# Where simple formulas for the Ham factor are good enough

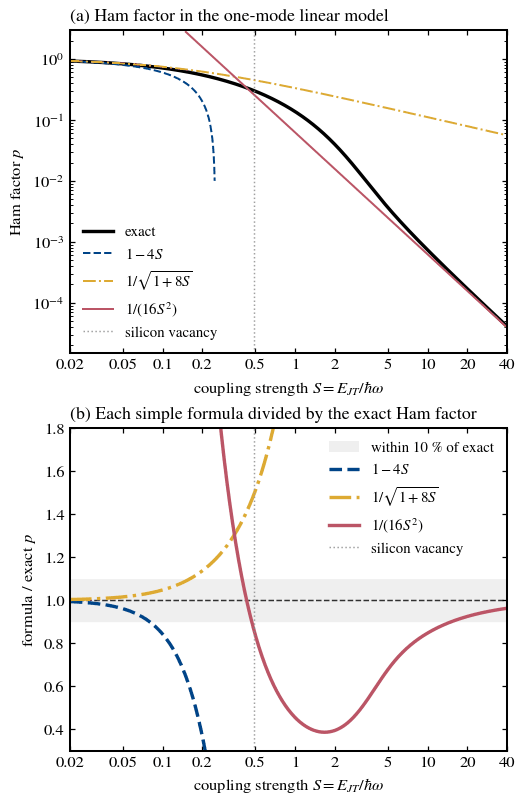

When an orbital doublet couples to a vibration, its spin–orbit splitting shrinks from the bare value $\lambda$ to $p\lambda$, where $p$ is the Ham factor. The coupling strength $S$ is the energy $E_{JT}$ gained by distorting, counted in phonon quanta $\hbar\omega$. The black curve comes from numerical diagonalization of a model with one vibration and linear coupling. How much splitting must survive, or be lost, before a one-line formula can replace that calculation? Take an error of 10 % as acceptable.

**Two readings**

Both come from panel (b), at the edges of the grey band.

- The yellow curve leaves through the top at $S = 0.16 \pm 0.01$. Its formula, $1/\sqrt{1+8S}$, allows at most one phonon in the vibronic state. It lasts about twice as far in $S$ as the blue straight-line formula.
- The salmon curve enters for good through the bottom at $S = 15 \pm 1$. Its formula, $1/(16S^2)$, is the strong-coupling limit.

**From coupling to splitting**

At each edge the formula's error is known, so dividing it out gives the exact $p$. At the weak edge the formula is 10 % too high:

$$p_{\text{weak}} = \frac{1}{1.1\sqrt{1+8\times 0.16}} = 0.60 \pm 0.01 .$$

At the strong edge it is 10 % too low:

$$p_{\text{strong}} = \frac{1}{0.9\times 16\times 15^2} = 3.1\times10^{-4} .$$

Here $p$ varies nearly as $S^{-2}$, so the 7 % reading error in $S$ becomes about 13 % in $p$. The black curve in panel (a) gives an independent check at both couplings.

Now put in a bare splitting of 0.8 meV, a rough value for the negative silicon-vacancy centre in diamond:

| Edge of validity | Remaining splitting $p\lambda$ |
|---|---:|
| weak coupling | $0.48 \pm 0.01$ meV |
| strong coupling | $0.25 \pm 0.03$ µeV |

The one-phonon formula therefore serves while at least about 60 % of the splitting survives. The strong-coupling formula becomes dependable only once the splitting has been reduced more than three-thousandfold, to about 60 MHz in frequency units. Between the two edges the splitting falls by a factor of about 2000.

**The short stretch in between**

The salmon curve also passes through the grey band near $S = 0.4$. Compare its slope there with its slope at the right-hand end of the panel. On the right it flattens towards 1, as a formula does when it approaches its own limit. Near 0.4 it cuts steeply through 1 and continues down into a deep minimum. The agreement there is a crossing of two different functions, and a modest change in $S$ destroys it.

Read the height of that minimum and take its reciprocal: this is the factor by which the exact splitting exceeds the formula's prediction. It occurs at a coupling several times stronger than at the crossing, so a larger $S$ alone does not guarantee a better strong-coupling estimate.

**The range in energy**

For a phonon quantum of 85 meV, typical of this centre, the two readings become

$$E_{JT} \lesssim 0.16\times 85\ \text{meV} = 14 \pm 1\ \text{meV}$$

for the one-phonon formula, and

$$E_{JT} \gtrsim 15\times 85\ \text{meV} = 1.3 \pm 0.1\ \text{eV}$$

for the strong-coupling formula. The silicon vacancy, with $E_{JT}$ near 42 meV, lies between them. Follow its dotted line through panel (b): it meets one formula below the grey band and the other well above it. For this centre, the diagonalization is worth doing.